## Margin comments on the energy-resolved drag thermopower

**Beside the result.** For electrons of charge $-e$ ($e>0$) in a non-degenerate band,

$$S_g=-\frac{\langle\tau D\rangle}{\langle\tau\rangle},\qquad D(\varepsilon)=\frac{m s^2}{eT}\,\frac{\bar\tau(k)}{\tau_{ac}(\varepsilon)},\qquad \bar\tau(k)=\frac{1}{4k^4}\int_0^{2k}\tau_{ph}(q)\,q^3\,dq .$$

Here $\varepsilon=\hbar^2k^2/2m$, and $\tau$ is the momentum relaxation time from all mechanisms together. The part $\tau_{ac}$ belongs to acoustic phonons of speed $s$ and lifetime $\tau_{ph}(q)$. With $x=\varepsilon/k_BT$,

$$\langle A\rangle=\frac{\int_0^\infty A\,x^{3/2}e^{-x}dx}{\int_0^\infty x^{3/2}e^{-x}dx}.$$

The thermopower is defined by $\mathbf E=S\nabla T$ at zero current, where $\mathbf E$ is the electric field plus $\nabla\mu/e$.

**Beside the weight $q^3$.** Take the deformation-potential coupling $\Xi$, mass density $\rho$ and crystal volume $V$. The golden-rule prefactor is $W_q=\pi\Xi^2q/(\rho sV)$. For $\hbar sq\ll k_BT$ the occupation is $N_q=k_BT/(\hbar sq)$, so $W_qN_q$ does not depend on $q$. To leading order the collision is elastic:

$$\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k})=\frac{m}{\hbar^2kq}\,\delta\!\left(\cos\theta+\frac{q}{2k}\right),\qquad \mathbf k\cdot\mathbf q=-\frac{q^2}{2}.$$

The fraction of momentum lost is $-\mathbf k\cdot\mathbf q/k^2=q^2/2k^2$. Absorption and emission contribute equally, hence

$$\frac1{\tau_{ac}}=\sum_{\mathbf q}2W_qN_q\,\frac{q^2}{2k^2}\,\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k})=\frac{\Xi^2mk_BT\,k}{\pi\hbar^3\rho s^2}.$$

The volume element gives $q^2$, the delta function $q^{-1}$ and the momentum loss $q^2$. The summand is therefore proportional to $q^3dq$ on $0<q<2k$. Inserting $\tau_{ph}(q)$ under the sum turns $1/\tau_{ac}$ into $\bar\tau/\tau_{ac}$:

$$\sum_{\mathbf q}2W_qN_q\,\tau_{ph}\,\frac{q^2}{2k^2}\,\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k})=\frac{\bar\tau}{\tau_{ac}}.\tag{A}$$

## First derivation: a temperature gradient pushes the electrons

**Beside "the phonons drift".** The steady phonon Boltzmann equation is $s\hat{\mathbf q}\cdot\nabla T\,\partial N_q/\partial T=-\delta N_q/\tau_{ph}$. Since $\partial N_q/\partial T=N_q/T$,

$$\delta N_q=-N_q\,\tau_{ph}\,\frac{s}{Tq}\,\mathbf q\cdot\nabla T .$$

**Beside "the phonons push".** With $f_0\propto e^{-\varepsilon/k_BT}$, the terms of the electron collision integral that contain $\delta N_q$ are

$$C_g=\sum_{\mathbf q}W_q\,\delta N_q\Big\{[f_0(\mathbf k+\mathbf q)-f_0(\mathbf k)]\,\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}-\hbar sq)+[f_0(\mathbf k-\mathbf q)-f_0(\mathbf k)]\,\delta(\varepsilon_{\mathbf k-\mathbf q}-\varepsilon_{\mathbf k}+\hbar sq)\Big\}.$$

The brackets are $+\hbar sq\,f_0'$ and $-\hbar sq\,f_0'$ to first order, with $f_0'=df_0/d\varepsilon$. Each already carries one power of $\hbar sq$, so the delta functions may now be taken as elastic. Replacing $\mathbf q$ by $-\mathbf q$ in the second term reverses $\delta N_q$, and the two terms add:

$$C_g=2f_0'\sum_{\mathbf q}W_q\,\hbar sq\,\delta N_q\,\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}).$$

The azimuthal average about $\mathbf k$ replaces $\mathbf q$ by $-\mathbf k\,q^2/2k^2$. This minus sign cancels the one in $\delta N_q$, and (A) gives

$$C_g=f_0'\,\frac{s^2\bar\tau}{T\tau_{ac}}\,\hbar\mathbf k\cdot\nabla T=e f_0'\,D\,\mathbf v\cdot\nabla T,\qquad \mathbf v=\frac{\hbar\mathbf k}{m}.$$

**Beside "set the current to zero".** The ordinary diffusion term adds linearly and yields its own part of $S$, so it is left out here. The electron equation is then

$$-e\,\mathbf E\cdot\mathbf v\,f_0'=-\frac{f_1}{\tau}+C_g\quad\Rightarrow\quad f_1=e\tau f_0'\,\mathbf v\cdot(\mathbf E+D\nabla T).$$

The current is proportional to $\langle\tau\rangle\mathbf E+\langle\tau D\rangle\nabla T$. Setting it to zero gives $S_g=-\langle\tau D\rangle/\langle\tau\rangle$.

## Second derivation: a field makes the phonons carry heat

**Beside "the electrons push back".** Now $\nabla T=0$ and a field $\mathbf E$ acts. The electron response is

$$f_1=e\tau f_0'\,\mathbf v\cdot\mathbf E=-\frac{e\hbar}{mk_BT}\,\tau f_0\,\mathbf k\cdot\mathbf E .$$

Mode $\mathbf q$ gains phonons by emission and loses them by absorption. With a factor 2 for spin and $N_q+1\to N_q$, the net rate is

$$G_q=2\sum_{\mathbf k}W_qN_q\,[f_1(\mathbf k+\mathbf q)-f_1(\mathbf k)]\,\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}).$$

Both states have the same energy and hence the same $\tau f_0$. The bracket is therefore $-(e\hbar/mk_BT)\,\tau f_0\,\mathbf q\cdot\mathbf E$.

**Beside "the heat flux".** In the steady state $\delta N_q=\tau_{ph}G_q$. Each phonon carries energy $\hbar sq$ at velocity $s\hat{\mathbf q}$, so

$$\mathbf Q=\frac{\hbar s^2}{V}\sum_{\mathbf q}\mathbf q\,\tau_{ph}G_q .$$

Isotropy replaces $\mathbf q(\mathbf q\cdot\mathbf E)$ by $q^2\mathbf E/3$. Carry out the sum over $\mathbf q$ first, at fixed $\mathbf k$. By (A),

$$\sum_{\mathbf q}2W_qN_q\tau_{ph}q^2\,\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k})=\frac{2k^2\bar\tau}{\tau_{ac}},$$

$$\mathbf Q=-\frac{e\hbar^2s^2}{3mk_BT}\,\frac{\mathbf E}{V}\sum_{\mathbf k}2k^2f_0\,\frac{\tau\bar\tau}{\tau_{ac}} .$$

Use $\hbar^2k^2/m=2\varepsilon$ and, for electron density $n$, $\frac2V\sum_{\mathbf k}f_0\,\varepsilon A=\frac32nk_BT\langle A\rangle$. Then

$$\mathbf Q=-nes^2\left\langle\frac{\tau\bar\tau}{\tau_{ac}}\right\rangle\mathbf E,\qquad \mathbf j=\frac{ne^2\langle\tau\rangle}{m}\,\mathbf E .$$

**Beside "by Kelvin's relation".** With $\mathbf Q=\Pi_g\,\mathbf j$,

$$\Pi_g=-\frac{ms^2}{e}\,\frac{\langle\tau\bar\tau/\tau_{ac}\rangle}{\langle\tau\rangle}.$$

Kelvin's relation $\Pi=TS$, valid without a magnetic field, concerns the total coefficients. At lowest order in $n$, each side is a term free of $\tau_{ph}$ plus a term linear in it. The equality survives multiplication of $\tau_{ph}$ by any factor, so the linear terms agree separately. Hence $S_g=\Pi_g/T=-\langle\tau D\rangle/\langle\tau\rangle$.

## What each route assumes

- **Both routes:** linear response; one spherical parabolic valley; Maxwell statistics; one isotropic acoustic branch; $\hbar sq\ll k_BT$; a relaxation time for each phonon mode; elastic scattering by the other centres. Both drop the repeated exchange in which momentum given to phonons returns to the electrons.
- **First route:** the phonon distribution is found from $\nabla T$ without an electron source. Kelvin's relation is not used.
- **Second route:** the electron distribution is found from $\mathbf E$ with phonons in equilibrium. Kelvin's relation is needed to pass from $\Pi_g$ to $S_g$.

## Closed forms and a compensated model

**Beside "power laws".** Let $\tau\propto\varepsilon^r$ and $\tau_{ph}\propto q^{-p}$ with $p<4$. The integral gives $\bar\tau=\frac{4}{4-p}\,\tau_{ph}(2k)$, which is $2\tau_{ph}(2k)$ for $p=2$. As $\tau_{ac}\propto\varepsilon^{-1/2}$, $D\propto\varepsilon^{(1-p)/2}$. With $k_T=\sqrt{2mk_BT}/\hbar$,

$$S_g=-\frac{ms^2}{eT}\,\frac{4}{4-p}\,\frac{\tau_{ph}(2k_T)}{\tau_{ac}(k_BT)}\,\frac{\Gamma(r+3-p/2)}{\Gamma(r+5/2)},$$

provided $r+5/2>0$ and $r+3-p/2>0$.

**Beside "impurities dominate".** A constant factor in $\tau$ cancels from $S_g$, so lowering $\tau$ by the same factor at all energies leaves $S_g$ unchanged. Impurity scattering with a different exponent $r$ changes the energy weighting. For $p=1$, $D$ is independent of energy and the weighting has no effect. For $p=2$, going from $r=-1/2$ (acoustic phonons) to $r=3/2$ (ionised impurities) multiplies $S_g$ by $\frac{\Gamma(7/2)/\Gamma(4)}{\Gamma(3/2)/\Gamma(2)}=\frac58$.

**Beside a silicon-based model.** Take $T=$ 100 K, $n=$ 10¹⁶ cm⁻³ and a total density $N_I=$ 10¹⁸ cm⁻³ of singly charged donors and acceptors. Compiled values for silicon supply $\rho s^2=C_{11}=$ 165.64 GPa (Oses 2018) and the static dielectric constant $\kappa=$ 11.7 (300 K; Ioffe Institute), both adopted at the model's temperature. Assumed are $m=$ 0.3 $m_e$, $\rho=$ 2300 kg/m³, $\Xi=$ 9 eV, $p=2$ and $\tau_{ph}(2k_T)=$ 1 ns.

For screened Coulomb centres in the Born approximation,

$$\tau_I=\frac{16\pi\sqrt{2m}\,(\kappa\varepsilon_0)^2\,\varepsilon^{3/2}}{N_Ie^4L},\qquad L=\ln(1+b)-\frac{b}{1+b},\qquad b=\frac{4k^2}{\lambda^2},$$

where $\lambda$ is the inverse screening length. A constant $L=$ 2 is assumed, which gives $r=3/2$.

| Quantity in the model | Value |
|---|---|
| $\tau_{ac}$ at $\varepsilon=k_BT$ | 2.99 ps |
| $\tau_I$ at $\varepsilon=k_BT$ | 0.0155 ps |
| $\tau_I/\tau_{ac}$ at $\varepsilon=3k_BT$ | 0.0468 |
| $n/N_c$, with $N_c=2(mk_BT/2\pi\hbar^2)^{3/2}$ | 0.0126 |
| $2\hbar sk_T/k_BT$ | 0.338 |
| $S_g$, impurities alone in $\tau$ | −0.456 mV/K |
| $S_g$, $1/\tau=1/\tau_I+1/\tau_{ac}$ | −0.464 mV/K |

The last row follows from $\tau\propto x^{3/2}/(1+\beta x^2)$ with $\beta=\tau_I/\tau_{ac}$ at $\varepsilon=k_BT$:

$$S_g=-\frac{2ms^2}{eT}\,\frac{\tau_{ph}(2k_T)}{\tau_{ac}(k_BT)}\,\frac{\int_0^\infty x^{5/2}e^{-x}(1+\beta x^2)^{-1}dx}{\int_0^\infty x^3e^{-x}(1+\beta x^2)^{-1}dx}.$$

The acoustic share in $\tau$ moves weight to lower energies, where $D\propto\varepsilon^{-1/2}$ is larger, and so raises $|S_g|$. These thermopowers rest on the assumed parameters and belong to the model.

The plot below shows $S_g$ of this model against $N_I$ at $T=$ 100 K, with $L=$ 2 and all other parameters held fixed. As $N_I$ grows, $|S_g|$ falls towards the value for impurities alone, which does not depend on $N_I$. Towards low $N_I$ the acoustic share in $\tau$ grows and the two results separate.

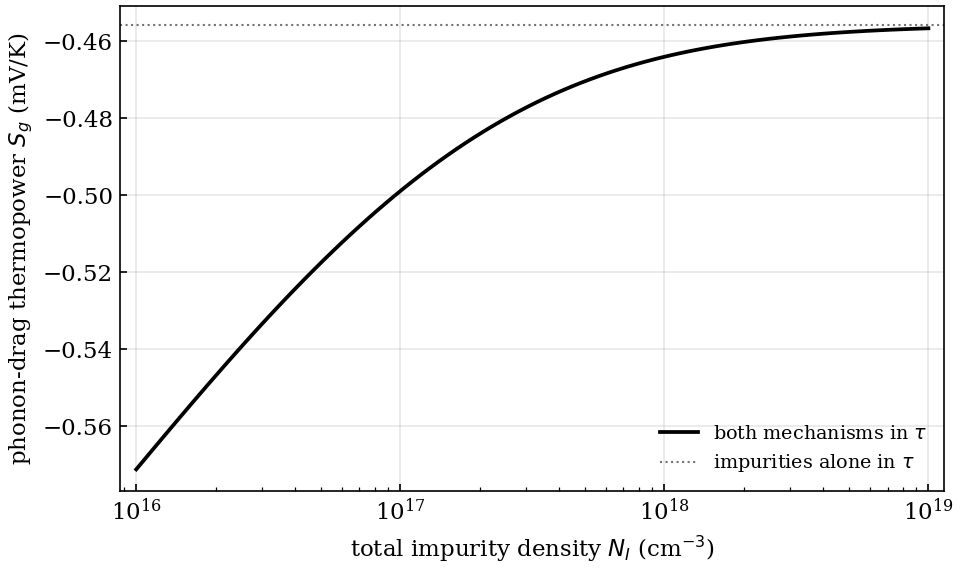

